# Biot limit for surface wrinkling of a soft solid

**Student:** A crosslinked gel layer swells on a rigid wafer. I want the swelling at which its flat surface becomes unstable to small waves. Why start from an incompressible solid, when a swelling gel changes its volume?

**Lecturer:** Separate the swelling from the disturbance. These are the premises.

1. The dry network is free of stress when it is bonded to the wafer. Stretches are measured from this dry state.
2. The energy per dry volume is $\tfrac{G}{2}\,\mathrm{tr}(FF^{T})+f(\det F)$. Here $F$ is the deformation gradient, $G$ the shear modulus of the network, and $f$ collects all terms that depend on volume alone.
3. The flat state has uniform stretches $\lambda_x,\lambda_z$ along the surface and $\lambda_y$ normal to it. Its volume ratio is $J=\lambda_x\lambda_y\lambda_z$.
4. During a disturbance each gel element keeps its solvent, so $\det F=J$ stays fixed.
5. The surface carries no traction. Surface energy and gravity are left out.
6. The gel first fills the half-space $y<0$. The finite layer comes later.
7. The question is linear stability: the displacement gradients of a disturbance are small everywhere.

By premise 4, $f$ is constant during the disturbance. What remains is a neo-Hookean solid whose disturbances preserve volume. An ordinary incompressible solid is the case $J=1$.

## The energy of a disturbance

**Student:** The flat gel is under lateral compression. A displacement then changes the energy already at first order, and that term should swamp any quadratic one.

**Lecturer:** Let us compute it. Let $\mathbf u(x,y)$ be a displacement from the flat swollen state, with components $u_x,u_y$. It is periodic in $x$ and decays with depth. Periodicity keeps the mean lateral stretch fixed, as the wafer demands. With $H=\nabla\mathbf u$ and $B=\mathrm{diag}(\lambda_x^2,\lambda_y^2)$ in the $x$–$y$ plane, the new gradient is $(I+H)F_0$, where $F_0$ belongs to the flat state. The energy change per current volume is

$$
\Delta w=\frac g2\left[2\,\mathrm{tr}(HB)+\mathrm{tr}(HBH^T)\right],\qquad g=\frac GJ .
$$

The linear part is $g(\lambda_x^2\,\partial_xu_x+\lambda_y^2\,\partial_yu_y)$. Averaged over a period, $\partial_xu_x$ gives zero. We may therefore change its coefficient from $\lambda_x^2$ to $\lambda_y^2$, which turns the linear part into $g\lambda_y^2\,\mathrm{tr}H$. Volume conservation reads

$$
\det(I+H)=1+\mathrm{tr}H+\det H=1
\quad\Rightarrow\quad \mathrm{tr}H=-\det H .
$$

The first-order term has become a second-order one. With

$$
r=\frac{\lambda_x}{\lambda_y},
$$

the period average of the energy change is that of

$$
\frac{g\lambda_y^2}{2}\Big[r^2\big((\partial_xu_x)^2+(\partial_xu_y)^2\big)+(\partial_yu_x)^2+(\partial_yu_y)^2-2\big(\partial_xu_x\,\partial_yu_y-\partial_yu_x\,\partial_xu_y\big)\Big].
$$

Premise 7 has not been used so far. The traction-free surface contributes no work, and neither do the periodic sides: their tractions act on equal displacements in opposite directions. This energy therefore decides linear stability.

**Student:** You still have the nonlinear volume constraint.

**Lecturer:** By premise 7, take $\mathbf u$ of small amplitude, with small gradients everywhere. Its leading part satisfies $\partial_xu_x+\partial_yu_y=0$, and the energy to second order needs that leading part alone.

**Student:** Does every such divergence-free field belong to a real, volume-preserving deformation?

**Lecturer:** Yes. Extend the field above the surface without divergence, and let the particles follow it as a steady flow for a short time. A flow without divergence preserves volume, and its displacement agrees with the field to leading order.

## One wave at a time

**Student:** Why should a single sine wave be enough?

**Lecturer:** The quadratic energy has coefficients independent of $x$. In a Fourier series, products of different harmonics average to zero, and so do the products that mix the two phases of one harmonic. The energies of the waves add. The harmonic with zero wave number has $u_y=0$, because $\partial_yu_y=0$ and the field decays; its energy density is proportional to $(\partial_yu_x)^2\ge0$. So take wave number $k>0$, set $s=ky$, and write

$$
u_y=v(s)\cos kx,\qquad u_x=-v'(s)\sin kx ,
$$

where a prime means $d/ds$. The divergence vanishes, since $\partial_xu_x=-kv'\cos kx$ and $\partial_yu_y=kv'\cos kx$. The other two derivatives are

$$
\partial_yu_x=-kv''\sin kx,\qquad \partial_xu_y=-kv\sin kx .
$$

Insert all four and use the average $\tfrac12$ of $\cos^2kx$ and $\sin^2kx$. The square bracket averages to

$$
\frac{k^2}{2}\left[v''^2+(3+r^2)v'^2+r^2v^2+2vv''\right].
$$

The 3 in the second coefficient is $1+2$: one from $(\partial_yu_y)^2$ and two from $-2\,\partial_xu_x\,\partial_yu_y$. Integrating over depth with $dy=ds/k$ gives the energy per surface area

$$
\Delta E=\frac{g\lambda_y^2k}{4}\,\mathcal I,\qquad
\mathcal I=\int_{-\infty}^{0}\left[v''^2+(3+r^2)v'^2+r^2v^2+2vv''\right]ds .
$$

The sign of $\Delta E$ is the sign of $\mathcal I$, and $k$ has dropped out of $\mathcal I$. In the half-space all wavelengths therefore reach the limit together.

## The lowest energy

**Student:** Now you will guess an exponential. How do I know that no other depth profile has a lower energy?

**Lecturer:** We find a lower bound and a profile that reaches it. A stationary profile obeys the Euler–Lagrange equation

$$
v''''-(1+r^2)v''+r^2v=0 .
$$

For $v=e^{ms}$ it becomes $(m^2-1)(m^2-r^2)=0$. The solutions that decay as $s\to-\infty$ are $e^s$ and $e^{rs}$, and the operator $v''-(1+r)v'+rv$ annihilates both. This suggests subtracting the square of that operator from the integrand. Expanding the square gives

$$
\begin{aligned}
&v''^2+(3+r^2)v'^2+r^2v^2+2vv''-\left[v''-(1+r)v'+rv\right]^2\\
&\quad=2(1-r)(v'^2+vv'')+2(1+r)v'v''+2r(1+r)vv'\\
&\quad=\frac{d}{ds}\left[(1+r)v'^2+2(1-r)vv'+r(1+r)v^2\right].
\end{aligned}
$$

The last line holds for every smooth $v$. Let $a=v(0)$ and $b=v'(0)$. The contribution from infinite depth vanishes, so

$$
\mathcal I=\int_{-\infty}^{0}\left[v''-(1+r)v'+rv\right]^2ds+(1+r)b^2+2(1-r)ab+r(1+r)a^2 .
$$

Complete the square in $b$:

$$
\mathcal I=\int_{-\infty}^{0}\left[v''-(1+r)v'+rv\right]^2ds+(1+r)\left[b+\frac{1-r}{1+r}\,a\right]^2+\frac{D(r)}{1+r}\,a^2 ,
$$

$$
D(r)=r(1+r)^2-(1-r)^2=r^3+r^2+3r-1 .
$$

**Student:** So $D>0$ means linear stability. Does $D<0$ really mean instability, or has the bound merely stopped helping?

**Lecturer:** It means instability, because one profile makes both squares vanish. For $0<r<1$ and $a=1$ we need $b=-(1-r)/(1+r)$ and a sum of the two decaying exponentials. Solving for their coefficients gives

$$
v_0(s)=\frac{2e^{rs}-(1+r^2)e^{s}}{1-r^2}.
$$

Check it: $v_0(0)=(1-r^2)/(1-r^2)=1$, and

$$
v_0'(0)=\frac{2r-1-r^2}{1-r^2}=-\frac{1-r}{1+r}.
$$

For this profile $\mathcal I=D(r)/(1+r)$. If $D<0$, the wave lowers the energy. If $D>0$, every nonzero wave raises it: $\mathcal I=0$ would require $a=b=0$ and a vanishing integral, hence $v=0$ throughout.

**Student:** A cubic can have three roots. Which one is the limit?

**Lecturer:** For $r\ge0$ the derivative $3r^2+2r+3$ is positive, while $D(0)=-1$ and $D(1)=4$. There is one positive root $r_c$, and it lies between 0 and 1. Compression lowers $r$ from 1, so linear stability is lost when $r$ falls to

$$
r_c^3+r_c^2+3r_c-1=0,\qquad r_c=0.2956.
$$

## Plane strain and the swelling gel

**Student:** I know this limit as a stretch, not as a ratio of stretches.

**Lecturer:** Take plane strain of an ordinary incompressible solid: $\lambda_x=\lambda$, $\lambda_z=1$, $\lambda_y=1/\lambda$. Then $r=\lambda^2$, and $D$ is a difference of squares:

$$
D=\left[\lambda(1+\lambda^2)\right]^2-(1-\lambda^2)^2
=(\lambda^3+\lambda^2+\lambda-1)(\lambda^3-\lambda^2+\lambda+1).
$$

For $0<\lambda<1$ the second factor is positive, because $\lambda^3+\lambda+(1-\lambda^2)>0$. The limit therefore obeys

$$
\lambda_c^3+\lambda_c^2+\lambda_c-1=0,\qquad \lambda_c=\sqrt{r_c}=0.5437.
$$

This is a compression of 45.6 percent.

**Student:** My gel is not in plane strain. Compared with a freely swollen piece of the same volume, it is squeezed equally in two directions. Its lateral stretch is $J^{-1/3}$. I set that equal to $\lambda_c$ and get $J=\lambda_c^{-3}=6.22$.

**Lecturer:** That compares stretches from two different kinds of loading. The quantity that enters $\mathcal I$ is $r=\lambda_x/\lambda_y$. Relative to your freely swollen piece, the normal stretch is $J^{2/3}$, so

$$
r=\frac{J^{-1/3}}{J^{2/3}}=\frac1J .
$$

The dry reference agrees: the wafer holds $\lambda_x=\lambda_z=1$, hence $\lambda_y=J$ and again $r=1/J$. The equivalent plane-strain stretch, which has the same $r$, is

$$
\lambda_{\mathrm{eq}}=\sqrt r=J^{-1/2}.
$$

Put $r=1/J$ into the cubic and multiply by $-J^3$:

$$
J_c^3-3J_c^2-J_c-1=0,\qquad J_c=3.383.
$$

At this point the lateral stretch relative to free swelling is $J_c^{-1/3}=0.666$. Your criterion would have declared the surface linearly stable past this limit.

Compared with your lateral stretch $J^{-1/3}$, the equivalent plane-strain stretch $J^{-1/2}$ falls faster as the gel swells; both are plotted against $J$ for a gel whose area is fixed by the wafer. The equivalent stretch meets the plane-strain limit $\lambda_c$ at $J_c=3.38$, whereas yours meets it only at $J=6.22$. Between these two swellings your criterion calls the surface stable although it is already unstable.

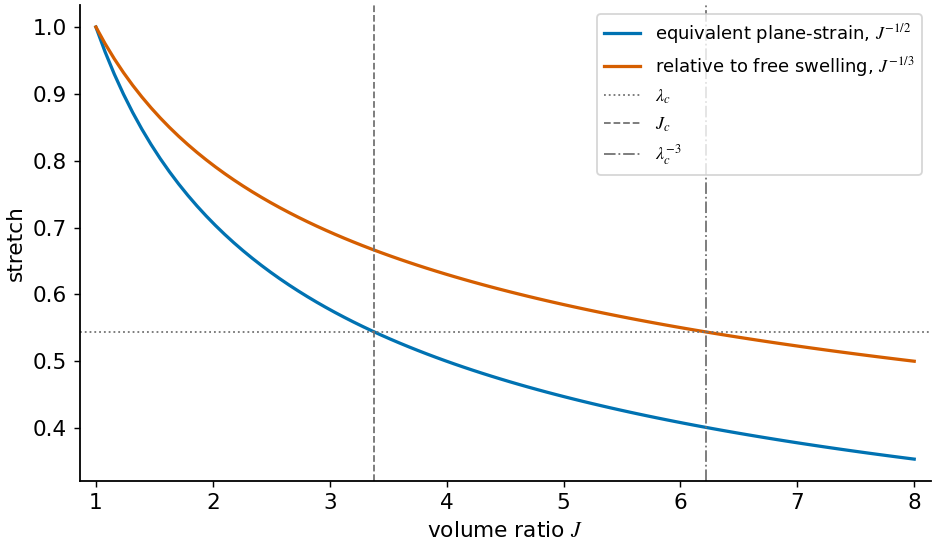

**Student:** With equal squeezing in two directions, the wave may run along any direction of the wafer. It may also move material sideways.

**Lecturer:** Because $\lambda_x=\lambda_z$, we can turn the $x$ axis along any chosen wave vector. Waves with different wave vectors average out against each other, as before. A sideways displacement $u_z(x,y)$ leaves the volume condition unchanged and adds

$$
\frac g2\left[\lambda_x^2(\partial_xu_z)^2+\lambda_y^2(\partial_yu_z)^2\right]\ge0 .
$$

It cannot bring the limit forward.

## The finite layer

**Student:** The wafer sits at a finite depth. Does the bonded base shift the answer?

**Lecturer:** Let the swollen thickness be $h$ and set $K=kh$. Bonding requires $v=v'=0$ at $s=-K$. Continue such a profile by zero below the base. It is then an allowed profile of the half-space with the same $\mathcal I$, and our lower bound applies. A layer with $J<J_c$ is therefore linearly stable at every thickness and wavelength.

For $J>J_c$, test the profile

$$
v(s)=\left(1+\frac sK\right)^2v_0(s),\qquad -K\le s\le0 .
$$

It meets both conditions at the base. As $K\to\infty$, the factor tends to 1 at each fixed $s$ and its derivatives tend to zero, while $v_0$ and its derivatives decay exponentially. So $\mathcal I$ tends to $D(r)/(1+r)<0$. A layer that is thick enough compared with the wavelength is unstable, and $J_c$ is the limit of linear stability for the layer too.

## Numerical illustration

**Student:** Give me one layer, with thicknesses I can compare.

**Lecturer:** Take a model gel layer with a dry thickness of 50 µm. The wafer fixes its area, so $J$ is the swollen thickness divided by the dry one. The limit is reached at a thickness of

$$
h_c=J_c\times 50\ \text{µm}=169\ \text{µm}.
$$

Compare two stages of swelling:

| Swollen thickness (µm) | $J$ | $\lambda_{\mathrm{eq}}$ | $D(r)/(1+r)$ | Flat surface, small waves |
|---|---|---|---|---|
| 150 | 3 | 0.577 | 0.111 | stable |
| 200 | 4 | 0.500 | −0.138 | unstable |

**Student:** The second row still uses the half-space value.

**Lecturer:** Then test the bonded layer itself with a wavelength of 40 µm, which gives $K=2\pi h/\text{wavelength}=31.4$. The profile that vanishes at the wafer has $\mathcal I=-0.106$ for $v(0)=1$. This is negative, so the wave lowers the energy of the finite layer as well. Under the stated premises, the flat surface of this layer loses its linear stability at a swollen thickness of 169 µm, where its equivalent plane-strain stretch is 0.544.